# Mean ring size in a planar oxide network

**Student:** You claim that the mean ring size of a planar oxide sheet follows from the mean cation coordination alone. A disordered sheet has rings of many sizes. How can one number fix their average?

**Lecturer:** By counting. We first fix what is counted. The sheet is a graph: each cation is a vertex, and each bridging oxygen is an edge joining two different cations. The coordination of a cation is the number of bridging oxygens it has within the sheet.

**Student:** Silicon in silica has four oxygen neighbours, so your coordination should be four.

**Lecturer:** In our model the fourth oxygen points out of the sheet and is left out of the graph. A cation with three bridging oxygens in the sheet is called three-connected, and one with two is called two-connected.

Take a finite patch of the sheet, with these premises:

1. The patch is connected and drawn in the plane with no two edges crossing.
2. Every face, meaning every region into which the drawing divides the plane, is bounded by one closed loop that visits no cation twice. This includes the outer face.

A *ring* is the boundary loop of an inner face. Its size $n$ is the number of cations on it, which equals the number of bridging oxygens on it, because cations and oxygens alternate around the loop.

**Student:** Two hexagons sharing an edge also have a ten-membered loop around the pair. Is that not a ring?

**Lecturer:** Not under this convention, since that loop does not bound an inner face. Every ring counts once, with equal weight, in the mean $\langle n\rangle$.

Let the patch have $N$ cations, $B$ bridging oxygens and $R$ rings. Let the outer loop have $L$ cations, and so $L$ oxygens. Together with the outer face there are $F=R+1$ faces.

## Three counts

**Student:** Then start counting.

**Lecturer:** First, the oxygens. Adding up the coordinations of all cations counts each bridging oxygen twice, once from each end. With mean coordination $z$,

$$zN=2B. \tag{1}$$

Second, the ring sizes. By premise 2 each edge on a face boundary lies on a closed loop. That loop separates the plane into an inside and an outside, so the two sides of the edge belong to two different faces. Every edge has a face on each side, so it lies on exactly two face boundaries, once on each. Adding the sizes of all rings and the length of the outer loop therefore gives

$$R\langle n\rangle+L=2B. \tag{2}$$

**Student:** Two equations, but $R$ is still free. I could imagine many small rings or a few large ones.

**Lecturer:** The third count removes that freedom. It is Euler's theorem for a finite connected planar graph:

$$N-B+F=2. \tag{3}$$

**Student:** I would like to see why it holds.

**Lecturer:** Suppose the graph contains a closed loop. Delete one edge of that loop. The graph stays connected, because the rest of the loop still joins the two ends of the deleted edge. The two faces beside the edge were different, since the loop separated them, and they now merge into one. So $B$ and $F$ each fall by one, and $N-B+F$ keeps its value.

Repeat until no closed loop is left. What remains is a tree. A tree with at least two vertices has a vertex with one edge. Remove that vertex with its edge: $N$ and $B$ each fall by one and $F$ is unchanged, because a dangling edge has the same face on both sides. Continue until a single vertex is left. Then $N=1$, $B=0$ and $F=1$, so the sum is 2. It never changed along the way, so it was 2 at the start.

## The ring size of a patch

**Student:** Fine. Now combine them.

**Lecturer:** Put $F=R+1$ into (3) and use $B=zN/2$ from (1):

$$R=B-N+1=\frac{(z-2)N}{2}+1. \tag{4}$$

Equation (2) gives $\langle n\rangle=(2B-L)/R$. Insert $2B=zN$ and (4), then multiply numerator and denominator by $2/N$:

$$\langle n\rangle=\frac{zN-L}{(z-2)N/2+1}=\frac{2\,(z-L/N)}{z-2+2/N}. \tag{5}$$

This holds for every finite patch that satisfies the two premises.

**Student:** So for a large patch I drop $L/N$ and $2/N$.

**Lecturer:** The second vanishes as $N\to\infty$. The first needs a premise of its own:

3. As the patch grows, $L/N\to0$, and $z$ tends to a limit greater than 2.

With $z$ now denoting that limit, (5) becomes

$$\boxed{\langle n\rangle=\frac{2z}{z-2}} \tag{6}$$

**Student:** Surely $L/N\to0$ is automatic. Edges matter less and less in a large object.

**Lecturer:** Test that on a straight row of $m$ hexagons, each sharing one edge with the next. The first hexagon brings 6 cations and 6 oxygens. Each further hexagon adds 4 cations and 5 oxygens. So

$$N=4m+2,\qquad B=5m+1,\qquad R=m.$$

Every cation lies on the outer loop, so $L=N$ however long the row is. Its mean coordination tends to

$$z=\frac{2B}{N}=\frac{10m+2}{4m+2}\to\frac52 .$$

Equation (6) would then give a mean ring size of 10, although every ring is a hexagon.

**Student:** And equation (5)?

**Lecturer:** Use its form before the division, $\langle n\rangle=(2B-L)/R$:

$$\langle n\rangle=\frac{10m+2-(4m+2)}{m}=6 .$$

The perimeter term restores the right answer. The row is large and connected, but it breaks premise 3.

**Student:** What about the condition $z>2$?

**Lecturer:** A single closed loop of $N$ cations has $z=2$ and one ring, of size $N$. Its mean ring size grows without bound as $N$ grows. That agrees with the divergence of (6) as $z$ approaches 2 from above.

## The three-connected sheet

**Student:** Now take a sheet in which every cation is three-connected. If I cut out a patch, the cations at the edge lose neighbours. Then $z$ is not 3.

**Lecturer:** Correct for a finite patch. Cut along a closed loop and keep everything on and inside it. Each inner cation keeps its three oxygens. Each of the $L$ cations on the loop keeps at least the two that belong to the loop. Hence

$$3-\frac{L}{N}\le z\le3 .$$

Premise 3 makes the left side tend to 3, so $z\to3$, and (6) gives $\langle n\rangle\to6$.

**Student:** So "six" is a limit. Is there a finite sheet for which it is an equality?

**Lecturer:** Yes, a periodic one. Join opposite sides of a repeating cell, which turns the cell into a torus. Let the graph be connected and drawn on the torus without crossings, with every face a disc. Euler's formula for the torus then reads

$$N-B+R=0. \tag{7}$$

There is no outer face. Each edge has two sides, and each side belongs to the boundary of some ring, so the ring sizes add up to $2B$. If a ring meets an edge from both sides, that edge counts twice in its size. With $2B=zN$ again,

$$R=B-N=\frac{(z-2)N}{2},\qquad \langle n\rangle=\frac{2B}{R}=\frac{2z}{z-2}. \tag{8}$$

This is an equality at any finite $N$. For $z=3$ it gives exactly six cations per ring.

**Student:** The formula looks lopsided. Is there a way to remember it?

**Lecturer:** Divide (7) by $2B$. From $N/(2B)=1/z$ and $R/(2B)=1/\langle n\rangle$ we get

$$\frac1z+\frac1{\langle n\rangle}=\frac12 . \tag{9}$$

Coordination and mean ring size enter symmetrically. Raising one lowers the other.

The plot below shows the mean ring size of a periodic sheet, from (8), against its mean coordination $z$. The curve falls steeply where $z$ is only a little above 2, passes through six at $z=3$, and flattens as $z$ increases further.

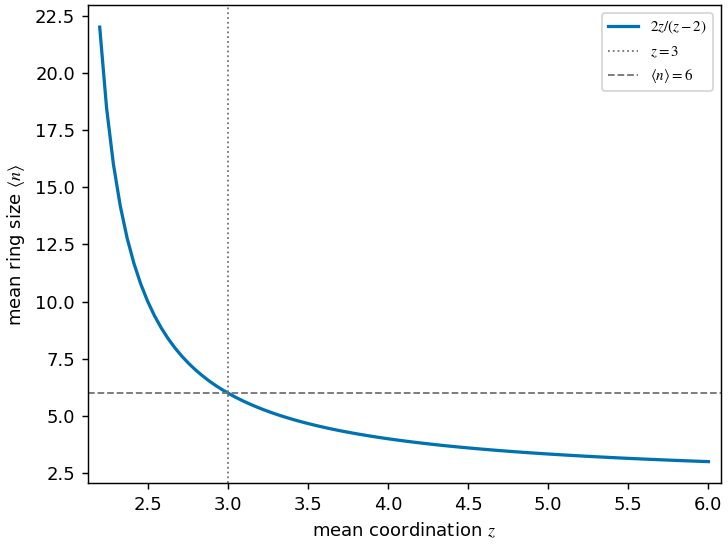

## Where does the disorder go?

**Student:** I still resist. Take a perfect honeycomb and damage it. Something must happen to the average.

**Lecturer:** Choose damage that leaves every cation three-connected. Take a bridge between cations P and Q. Four rings surround it: two lie along its sides, and two touch its ends. Let the four be different rings. Now switch bonds: P hands one of its other two neighbours to Q, and Q hands one of its own to P from the opposite side of the bridge, so that the drawing stays free of crossings.

Each side ring used to run through both P and Q. It now runs through one of them and has lost a member. Each end ring used to run through one of the two. It now runs through both and has gained a member.

**Student:** So four hexagons become two pentagons and two heptagons.

**Lecturer:** Yes, and the sum of the four sizes is unchanged: $5+5+7+7=24$. The switch changes neither $N$ nor $B$, so by (7) it cannot change $R$ on a periodic sheet, and by (8) it cannot change the mean. If $f_n$ is the fraction of rings with size $n$, every periodic three-connected sheet obeys

$$\sum_n (n-6)f_n=0 . \tag{10}$$

Disorder may broaden the distribution, but larger rings must be balanced by smaller ones.

**Student:** Then suppose I sample differently. I pick a ring corner at random, meaning a cation together with one of the rings it belongs to, and record the size of that ring. Do I still get six?

**Lecturer:** Not in general. A ring of size $n$ has $n$ corners, so you pick size $n$ with probability $nf_n/\langle n\rangle$. Your average is

$$\langle n\rangle_{\text{corner}}=\frac{\langle n^2\rangle}{\langle n\rangle}=\langle n\rangle+\frac{\sigma^2}{\langle n\rangle}, \tag{11}$$

where $\sigma^2=\langle n^2\rangle-\langle n\rangle^2$ is the variance of the ring size. For the four switched rings taken by themselves, $\langle n\rangle=6$ and $\sigma^2=1$, so the corner average is $6+\tfrac16$. Here the disorder does show. The theorem concerns the average in which each ring has equal weight.

## Two-connected cations

**Student:** Now let a fraction $p$ of the cations be two-connected and all others three-connected. A missing bridge lowers the coordination. Do the rings get smaller?

**Lecturer:** They get larger on average. The mean coordination is

$$z=2p+3(1-p)=3-p .$$

Inserting this in (8) gives

$$\langle n\rangle=\frac{2(3-p)}{1-p}=\frac{6(1-p)+4p}{1-p}=6+\frac{4p}{1-p}. \tag{12}$$

**Student:** That is algebra. Show me where the extra members come from.

**Lecturer:** Build the sheet in two stages. Start from a periodic three-connected sheet with $N_3$ cations. By (8) it has $N_3/2$ rings, and their sizes add up to $3N_3$.

Now insert $N_2$ two-connected cations, one at a time. Each insertion replaces one bridge by the sequence oxygen, cation, oxygen. This adds one cation and one oxygen, so $R=B-N$ stays the same. The inserted cation joins the boundary on both sides of the old bridge, which raises the sum of ring sizes by 2. The mean becomes

$$\langle n\rangle=\frac{3N_3+2N_2}{N_3/2}=6+\frac{4N_2}{N_3}. \tag{13}$$

Since $N_2/N_3=p/(1-p)$, this is (12) again.

**Student:** So the number of rings is set by the three-connected cations, and the two-connected ones lengthen the rings.

**Lecturer:** That is what (13) says. It also shows that the positions of the two-connected cations do not affect the mean. They affect how the extra members are shared among the rings.

## A silica sheet with two-connected cations

**Student:** Give me numbers I can check by counting.

**Lecturer:** Take a periodic model of a planar silica sheet with 10000 silicon cations, of which 2 percent are two-connected and the rest three-connected. That makes 200 two-connected and 9800 three-connected cations. The mean coordination is

$$z=3-p=$$ 2.98.

By (1) there are 14900 bridging oxygens within the sheet, and by (8) there are 4900 rings. The mean ring size is

$$\langle n\rangle=\frac{2z}{z-2}=$$ 6.082.

**Student:** And the count?

**Lecturer:** Choose a simple arrangement. Start from a honeycomb and insert the two-connected cations so that no ring receives more than one. Each insertion turns two hexagons into heptagons. The sheet then has 400 heptagons and 4500 hexagons. Their sizes add up to 29800, which is twice the number of bridging oxygens, as it must be. Dividing by the number of rings gives 6.082 cations per ring, the value from the theorem. The two-connected cations have raised the mean by 0.0816 above six.